# Inorganic and organic carbon in pure water from conductivity

## 1. Premises and conventions

A water sample contains dissolved carbon dioxide and dissolved organic compounds. Its conductivity $\kappa$ is read before (reading 1) and after (reading 2) the organic compounds are oxidised. The unknowns are the inorganic carbon at each reading and the organic carbon of the original sample.

| Species | Concentration | Molar conductivity |
|---|---|---|
| $\mathrm{H^+}$ | $h$ | $\lambda_\mathrm{H}$ |
| $\mathrm{OH^-}$ | $y$ | $\lambda_\mathrm{OH}$ |
| $\mathrm{CO_2^*}$ | $a$ | none (neutral) |
| $\mathrm{HCO_3^-}$ | $b$ | $\lambda_\mathrm{HCO_3}$ |
| $\mathrm{CO_3^{2-}}$ | $d$ | $\lambda_\mathrm{CO_3}$ |

Concentrations are amounts per volume of solution. $\mathrm{CO_2^*}$ denotes dissolved $\mathrm{CO_2}$ and $\mathrm{H_2CO_3}$ together. Molar conductivities are per mole of ions, not per mole of charge. Total inorganic carbon is defined as

$$C_T=a+b+d. \tag{1}$$

The premises are these.

- **P1, equilibrium.** At each reading the sample is homogeneous, electrically neutral and in acid–base equilibrium. Temperature and pressure are the same at both readings.
- **P2, ideal dilution.** Activity coefficients and the activity of water equal one. The equilibrium constants are written in concentration units.
- **P3, otherwise pure water.** No ions other than the four in the table are present.
- **P4, independent migration.** Each ion drifts at a speed proportional to the field, with a mobility independent of composition. The molar conductivities obey $\lambda_\mathrm{H}>\lambda_\mathrm{OH}>\lambda_\mathrm{HCO_3}>0$ and $\lambda_\mathrm{CO_3}\ge2\lambda_\mathrm{HCO_3}$.
- **P5, organic solutes.** They are non-electrolytes made of carbon, hydrogen and oxygen, with no other element.
- **P6, complete oxidation in a closed sample.** Dissolved oxygen, a neutral solute present in sufficient amount, converts all organic carbon to inorganic carbon. There is no gas phase, the walls neither release nor take up matter, and the volume is constant.

Sections 2 and 3 keep the carbonate ion. Sections 4 to 6 drop it, and section 7 bounds the error of doing so.

## 2. Composition at given $h$

The three equilibria are

$$\mathrm{H_2O\rightleftharpoons H^++OH^-},$$

$$\mathrm{CO_2^*+H_2O\rightleftharpoons H^++HCO_3^-},$$

$$\mathrm{HCO_3^-\rightleftharpoons H^++CO_3^{2-}}.$$

By P1 and P2 the law of mass action gives

$$K_w=hy,\qquad K_1=\frac{hb}{a},\qquad K_2=\frac{hd}{b}. \tag{2}$$

Here $K_1$ refers to the combined species $\mathrm{CO_2^*}$. The constants $K_1$ and $K_2$ are concentrations, and $K_w$ is a concentration squared. Solve (2) for $y$, $a$ and $d$:

$$y=\frac{K_w}{h},\qquad a=\frac{h}{K_1}\,b,\qquad d=rb,\qquad r\equiv\frac{K_2}{h}. \tag{3}$$

By P1 and P3 the positive charge of the hydrogen ions balances the charge of the three anions, with carbonate counted twice:

$$h=y+b+2d.$$

Move $y$ to the left and insert (3):

$$q(h)\equiv h-\frac{K_w}{h}=b+2d=b\,(1+2r). \tag{4}$$

Thus $q$ is the concentration of negative charge carried by the carbon species. Equations (3) and (4) fix each of these species in terms of $h$:

$$b=\frac{q}{1+2r},\qquad d=\frac{rq}{1+2r},\qquad a=\frac{h}{K_1}\,\frac{q}{1+2r}. \tag{5}$$

Their sum is

$$C_T=q\,\frac{1+r+h/K_1}{1+2r}. \tag{6}$$

Two consequences follow from (4).

**The sample cannot be alkaline.** Concentrations are non-negative, so $q\ge0$. This means $h^2\ge K_w$, or

$$h\ge h_w\equiv\sqrt{K_w}. \tag{7}$$

By (6), equality holds if and only if $C_T=0$.

**The carbonate share is bounded.** Insert (7) in the definition of $r$:

$$\frac db=r\le\varepsilon\equiv\frac{K_2}{\sqrt{K_w}}. \tag{8}$$

The bound contains equilibrium constants alone, so it holds at every carbon content allowed by the premises.

## 3. Conductivity at given $h$

Let ion $i$ have charge number $z_i$, concentration $c_i$ and mobility $u_i>0$. In a field $E$ its drift velocity is $v_i=\operatorname{sgn}(z_i)\,u_iE$ by P4. It carries the charge $z_iFc_i$ per volume, where $F$ is the Faraday constant. The current density is therefore

$$j=\sum_i z_iFc_iv_i=E\sum_i|z_i|Fu_i\,c_i.$$

Cations and anions contribute with the same sign, since charge and velocity change sign together. With $\kappa=j/E$ and $\lambda_i=|z_i|Fu_i$ this is Kohlrausch's law of independent migration:

$$\kappa=\lambda_\mathrm{H}h+\lambda_\mathrm{OH}\,y+\lambda_\mathrm{HCO_3}b+\lambda_\mathrm{CO_3}d. \tag{9}$$

From (3) and (4), $y=K_w/h$ and $b=h-K_w/h-2d$. Substitute both and collect the terms in $h$, $K_w/h$ and $d$:

$$\kappa=k(h)+\Delta\,d,\qquad k(h)\equiv Ah+B\,\frac{K_w}{h}, \tag{10}$$

with

$$A=\lambda_\mathrm{H}+\lambda_\mathrm{HCO_3},\qquad B=\lambda_\mathrm{OH}-\lambda_\mathrm{HCO_3},\qquad \Delta=\lambda_\mathrm{CO_3}-2\lambda_\mathrm{HCO_3}.$$

The minus sign in $B$ comes from the charge balance: at given $h$, each hydroxide ion takes the place of one bicarbonate ion. The inequalities in P4 give

$$A>B>0,\qquad\Delta\ge0. \tag{11}$$

For carbon-free water $h=h_w$ and $d=0$. Since $K_w/h_w=h_w$, its conductivity is

$$\kappa_w=(A+B)\,h_w=(\lambda_\mathrm{H}+\lambda_\mathrm{OH})\sqrt{K_w}. \tag{12}$$

## 4. Dropping carbonate

Take $\varepsilon\ll1$ and set $r=0$, hence $d=0$. Then (5) gives $b=q$ and $a=qh/K_1$. Equations (6) and (10) reduce to

$$C_T=G(h)\equiv\left(h-\frac{K_w}{h}\right)\left(1+\frac{h}{K_1}\right), \tag{13}$$

$$\kappa=k(h)=(\lambda_\mathrm{H}+\lambda_\mathrm{HCO_3})\,h+(\lambda_\mathrm{OH}-\lambda_\mathrm{HCO_3})\,\frac{K_w}{h}. \tag{14}$$

The first factor of (13) is the bicarbonate concentration. The second adds the neutral $\mathrm{CO_2^*}$, which carries no current and is inferred through $K_1$.

Multiply out (13):

$$G(h)=h-\frac{K_w}{h}+\frac{h^2-K_w}{K_1}. \tag{15}$$

Differentiate (14) and (15):

$$k'(h)=A-B\,\frac{K_w}{h^2},\qquad G'(h)=1+\frac{K_w}{h^2}+\frac{2h}{K_1}. \tag{16}$$

On the allowed range (7), $K_w/h^2\le1$. With (11) this gives $k'\ge A-B>0$. All terms of $G'$ are positive.

As $h$ rises from $h_w$ without bound, $k$ therefore rises strictly from $\kappa_w$ and $G$ rises strictly from zero, both without bound. Each $\kappa\ge\kappa_w$ belongs to one $h$ and so to one $C_T$. A reading below $\kappa_w$ contradicts the premises; this remains true with carbonate kept, because $\Delta\,d\ge0$ in (10).

## 5. Solving for $h$

Multiply (14) by $h$:

$$Ah^2-\kappa h+BK_w=0.$$

The roots are

$$h_\pm=\frac{\kappa\pm\sqrt{\kappa^2-4ABK_w}}{2A}. \tag{17}$$

**Both roots are real and positive.** For $\kappa\ge\kappa_w$, equation (12) gives

$$\kappa^2-4ABK_w\ge\left[(A+B)^2-4AB\right]K_w=(A-B)^2K_w>0.$$

The roots are thus real and distinct. Their sum $\kappa/A$ and their product $BK_w/A$ are positive, so each root is positive.

**The smaller root is alkaline.** From $h_-<h_+$ and $B<A$,

$$h_-^2<h_+h_-=\frac BA\,K_w<K_w.$$

Hence $h_-<h_w$, against (7). In (13) this root would give a negative amount of carbon. It is rejected.

**The larger root is acidic.** At $\kappa=\kappa_w$ the square root in (17) equals $(A-B)h_w$, so

$$h_+=\frac{(A+B)h_w+(A-B)h_w}{2A}=h_w.$$

Both terms in the numerator of $h_+$ increase with $\kappa$. Hence $h_+>h_w$ for $\kappa>\kappa_w$, and $h_+$ is the root required by (7).

## 6. Inorganic carbon from one reading

Insert the acidic root in (13). Under P1 to P4, with carbonate dropped and $\kappa\ge\kappa_w$,

$$\boxed{\;C_T=\Phi(\kappa)\equiv\left(h-\frac{K_w}{h}\right)\left(1+\frac{h}{K_1}\right),\qquad h=\frac{\kappa+\sqrt{\kappa^2-4ABK_w}}{2A}\;} \tag{18}$$

The slope follows from the chain rule and (16):

$$S\equiv\frac{d\Phi}{d\kappa}=\frac{G'(h)}{k'(h)}=\frac{1+K_w/h^2+2h/K_1}{A-BK_w/h^2}. \tag{19}$$

**Near carbon-free water.** Put $h=h_w$ in (19) and use $\Phi(\kappa_w)=0$. To first order in $\kappa-\kappa_w$,

$$C_T\simeq\frac{2\,(1+h_w/K_1)}{A-B}\,(\kappa-\kappa_w). \tag{20}$$

In this limit the carbon is proportional to the excess conductivity.

**Mostly undissociated carbon.** Divide (13) by the square of (14) and cancel $h^2$:

$$\frac{C_T}{\kappa^2}=\frac{(1-K_w/h^2)(1+K_1/h)}{K_1\,(A+BK_w/h^2)^2}.$$

For $h\gg h_w$ and $h\gg K_1$, with P2 and P4 still assumed, the terms in $K_w/h^2$ and $K_1/h$ drop out:

$$C_T\simeq\frac{\kappa^2}{K_1A^2}. \tag{21}$$

In this limit the carbon is proportional to the square of the conductivity.

## 7. Bound on the carbonate error

Let a sample with $C_T>0$ obey the full equations (6) and (10), with hydrogen-ion concentration $h$. Applied to its conductivity, (18) returns an estimate $\hat h$ and an estimate $\hat C_T=G(\hat h)$. Write $\hat q=q(\hat h)$. The error is bounded in three steps.

**Step 1: error of $G$ at the true $h$.** By (4), $G(h)=(b+2d)(1+h/K_1)$. By (3), $bh/K_1=a$ and $dh/K_1=ra$. Therefore

$$G(h)=b+2d+a+2ra=C_T+r\,(b+2a).$$

Since $0\le b+2a\le2C_T$ and $r\le\varepsilon$,

$$C_T\le G(h)\le(1+2\varepsilon)\,C_T. \tag{22}$$

**Step 2: shift of the root.** The estimate satisfies $k(\hat h)=\kappa$. By (10),

$$k(\hat h)-k(h)=\Delta\,d\ge0.$$

Because $k$ and $q$ increase with their argument, $\hat h\ge h$ and $\hat q\ge q$. On the range (7),

$$\frac{dk}{dq}=\frac{A-BK_w/h^2}{1+K_w/h^2}\ge\frac{A-B}{2},$$

since the numerator is at least $A-B$ and the denominator is at most 2. Integrate from $q$ to $\hat q$:

$$\frac{A-B}{2}\,(\hat q-q)\le\Delta\,d.$$

By (5) and (8), $d\le\varepsilon q$. Hence

$$\frac{\hat q}{q}\le1+g\varepsilon,\qquad g\equiv\frac{2\Delta}{A-B}. \tag{23}$$

**Step 3: effect of the shift on $G$.** The ratio $q/h=1-K_w/h^2$ increases with $h$, so $\hat h/h\le\hat q/q$. Adding the same positive number to the numerator and denominator of a fraction that is at least one cannot raise it, so

$$\frac{1+\hat h/K_1}{1+h/K_1}=\frac{K_1+\hat h}{K_1+h}\le\frac{\hat h}{h}\le1+g\varepsilon.$$

Each of the two factors of $G$ thus grows by a factor between 1 and $1+g\varepsilon$:

$$G(h)\le G(\hat h)\le(1+g\varepsilon)^2\,G(h).$$

Combine this with (22):

$$0\le\hat C_T-C_T\le\beta\,C_T,\qquad\beta\equiv(1+2\varepsilon)(1+g\varepsilon)^2-1. \tag{24}$$

For $C_T=0$ the estimate is also zero, so (24) covers that case too. Dropping carbonate cannot lower the result, and it raises it by at most the fraction $\beta$. The condition "negligible carbonate" means that $\beta$ is below the relative error that can be accepted.

## 8. Organic carbon from two readings

By P5 each organic solute has a formula $\mathrm{C}_n\mathrm{H}_m\mathrm{O}_l$. If solute $s$ has concentration $c_s$ and $n_s$ carbon atoms per molecule, the organic carbon is defined as

$$C_\mathrm{org}=\sum_s n_sc_s.$$

**Before oxidation.** The organic solutes form no ions (P5) and change neither the equilibrium constants nor the mobilities (P2, P4). They do not enter (2), (4) or (9). Reading 1 therefore gives the inorganic carbon $C_{T,1}$ of the feed.

**Oxidation.** By P6 each solute reacts according to

$$\mathrm{C}_n\mathrm{H}_m\mathrm{O}_l+\left(n+\frac m4-\frac l2\right)\mathrm{O_2}\longrightarrow n\,\mathrm{CO_2}+\frac m2\,\mathrm{H_2O}.$$

The carbon and hydrogen balances fix the coefficients on the right. The products then hold $2n+m/2$ oxygen atoms, of which the solute supplies $l$; this fixes the coefficient of $\mathrm{O_2}$.

**After oxidation.** The products are carbon dioxide and water, which form no ions beyond those in the table. P3 still holds, and (18) applies to reading 2 with the same constants.

**Carbon balance.** No carbon enters or leaves, the volume is constant, and no organic carbon remains (P6). Hence

$$C_{T,2}=C_{T,1}+C_\mathrm{org}.$$

Insert (18) for both readings:

$$\boxed{\;C_\mathrm{org}=\Phi(\kappa_2)-\Phi(\kappa_1)\;} \tag{25}$$

With $h_1$ and $h_2$ the acidic roots for the two readings, (15) turns this into

$$C_\mathrm{org}=q(h_2)-q(h_1)+\frac{h_2^2-h_1^2}{K_1}. \tag{26}$$

The first difference is the gain in bicarbonate and the last term is the gain in $\mathrm{CO_2^*}$.

If the sample does contain carbonate, each term of (25) is too high by an amount bounded by (24). The estimate $\hat C_\mathrm{org}$ then obeys

$$-\beta\,C_{T,1}\le\hat C_\mathrm{org}-C_\mathrm{org}\le\beta\,C_{T,2}. \tag{27}$$

**Order of operations.** Equation (25) is the integral of $S$ from $\kappa_1$ to $\kappa_2$. By (19), $S$ is not constant: it grows without bound at large $h$. The rise $\kappa_2-\kappa_1$ therefore does not determine $C_\mathrm{org}$ by itself. Each reading must be converted to carbon before the subtraction.

**Mass fraction.** With $M_\mathrm{C}$ the molar mass of carbon and $\rho$ the density of the sample, a carbon concentration $C$ corresponds to the mass fraction

$$w=\frac{M_\mathrm{C}\,C}{\rho}. \tag{28}$$

Here 1 ppb means $w=10^{-9}$, counting the mass of carbon and not that of the compound.

## 9. Propagation of errors

Let $S_1$ and $S_2$ be the slopes (19) at the two readings. To first order, reading errors $\delta\kappa_1$ and $\delta\kappa_2$ change (25) by

$$\delta C_\mathrm{org}=S_2\,\delta\kappa_2-S_1\,\delta\kappa_1.$$

Both slopes are positive. If each error is at most $\delta\kappa$ in magnitude, the worst case has errors of opposite sign:

$$|\delta C_\mathrm{org}|\le(S_1+S_2)\,\delta\kappa. \tag{29}$$

A calibration error that multiplies both readings by $1+\eta$ has $\delta\kappa_1=\eta\kappa_1$ and $\delta\kappa_2=\eta\kappa_2$. It gives

$$\delta C_\mathrm{org}=\eta\,(S_2\kappa_2-S_1\kappa_1). \tag{30}$$

The roots (17) do not contain $K_1$. An error $\delta K_1$ in that constant therefore acts through the last term of (26) alone. To first order,

$$\delta C_\mathrm{org}=-\frac{h_2^2-h_1^2}{K_1}\,\frac{\delta K_1}{K_1}. \tag{31}$$

## 10. Illustration: feed water with 50 ppb organic carbon

The feed is free of urea and contains 50 ppb of carbon in organic solutes that satisfy P5. The mass of a carbon atom is given as 12.011 amu. The following round values are assumed parameters of a model water at one fixed temperature, and all results below are the model's.

| Assumed parameter | Value |
|---|---|
| $\lambda_\mathrm{H}$ | 350 S cm²/mol |
| $\lambda_\mathrm{OH}$ | 200 S cm²/mol |
| $\lambda_\mathrm{HCO_3}$ | 45 S cm²/mol |
| $\lambda_\mathrm{CO_3}$ | 140 S cm²/mol |
| $K_w$ | 10⁻¹⁴ mol²/L² |
| $K_1$ | 4.5 × 10⁻⁷ mol/L |
| $K_2$ | 5 × 10⁻¹¹ mol/L |
| $\rho$ | 1000 kg/m³ |
| Inorganic carbon of the feed | 5 ppb |

**Constants.** The molar conductivities satisfy the inequalities of P4. They give $A$ = 395 S cm²/mol, $B$ = 155 S cm²/mol and $\Delta$ = 50 S cm²/mol. Carbon-free model water has $h_w$ = 0.100 µmol/L and, by (12), $\kappa_w$ = 0.0550 µS/cm.

From (8), (23) and (24), $\varepsilon$ = 5.0 × 10⁻⁴, $g$ = 0.417 and $\beta$ = 0.0014. Dropping carbonate thus changes each inorganic carbon value by less than one per cent.

**The two readings.** By (28) the organic carbon is 4.163 µmol/L. The inorganic carbon is $C_{T,1}$ = 0.4163 µmol/L before oxidation and $C_{T,2}$ = 4.579 µmol/L after it. The readings are generated with carbonate kept: (6) is solved numerically for $h$, and (5) and (10) then give $\kappa$. The first row of the table holds these readings. The other rows follow from them by (17), (18) and (28), with carbonate dropped.

| Quantity | Before oxidation | After oxidation |
|---|---|---|
| $\kappa$ (µS/cm) | 0.11930 | 0.48820 |
| Rejected root $h_-$ (µmol/L) | 0.0136 | 0.00318 |
| Acidic root $h_+$ (µmol/L) | 0.2884 | 1.233 |
| Bicarbonate $q$ (µmol/L) | 0.2538 | 1.225 |
| $\mathrm{CO_2^*}$, $qh_+/K_1$ (µmol/L) | 0.1626 | 3.355 |
| $\Phi(\kappa)$ (µmol/L) | 0.4164 | 4.579 |
| $\Phi(\kappa)$ as carbon (ppb) | 5.00 | 55.00 |

**Organic carbon.** The difference (25) is 4.163 µmol/L, or **50.00 ppb**. It exceeds the input value by 0.0030 ppb. This is the carbonate error, and it lies within the upper bound of 0.078 ppb set by (27).

**Effect of the nonlinearity.** Subtracting the readings first, and evaluating $\Phi(\kappa_w+\kappa_2-\kappa_1)$, gives 43.0 ppb. Using the square law (21) for both readings gives 38.3 ppb. Both values are too low. The condition $h\gg K_1$ of (21) is not met, since $h/K_1$ is 0.64 before oxidation and 2.7 after it.

The inorganic carbon $\Phi(\kappa)$ of the model water, converted to ppb by (28), is plotted against the conductivity on logarithmic axes, together with its limits (20) and (21). It follows the linear law just above $\kappa_w$ = 0.0550 µS/cm and approaches the square law at high conductivity. The two readings lie between these regimes: the square law is too low at both, while the linear law is too high at reading 1 and comes close at reading 2 only because it crosses the full curve nearby.

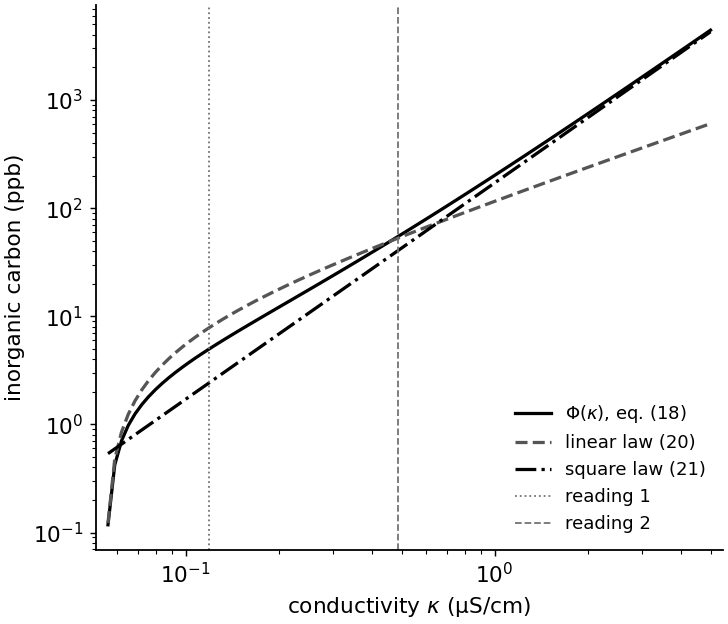

**Error budget.** The slopes (19), converted by (28), are $S_1$ = 76.7 and $S_2$ = 198 ppb per µS/cm. To first order:

- An assumed error of at most 0.001 µS/cm in each reading changes the organic carbon by at most 0.27 ppb, by (29).
- An assumed calibration error of +1 % in both readings raises it by 0.87 ppb, by (30).
- A value of $K_1$ assumed too high by 1 % lowers it by 0.38 ppb, by (31).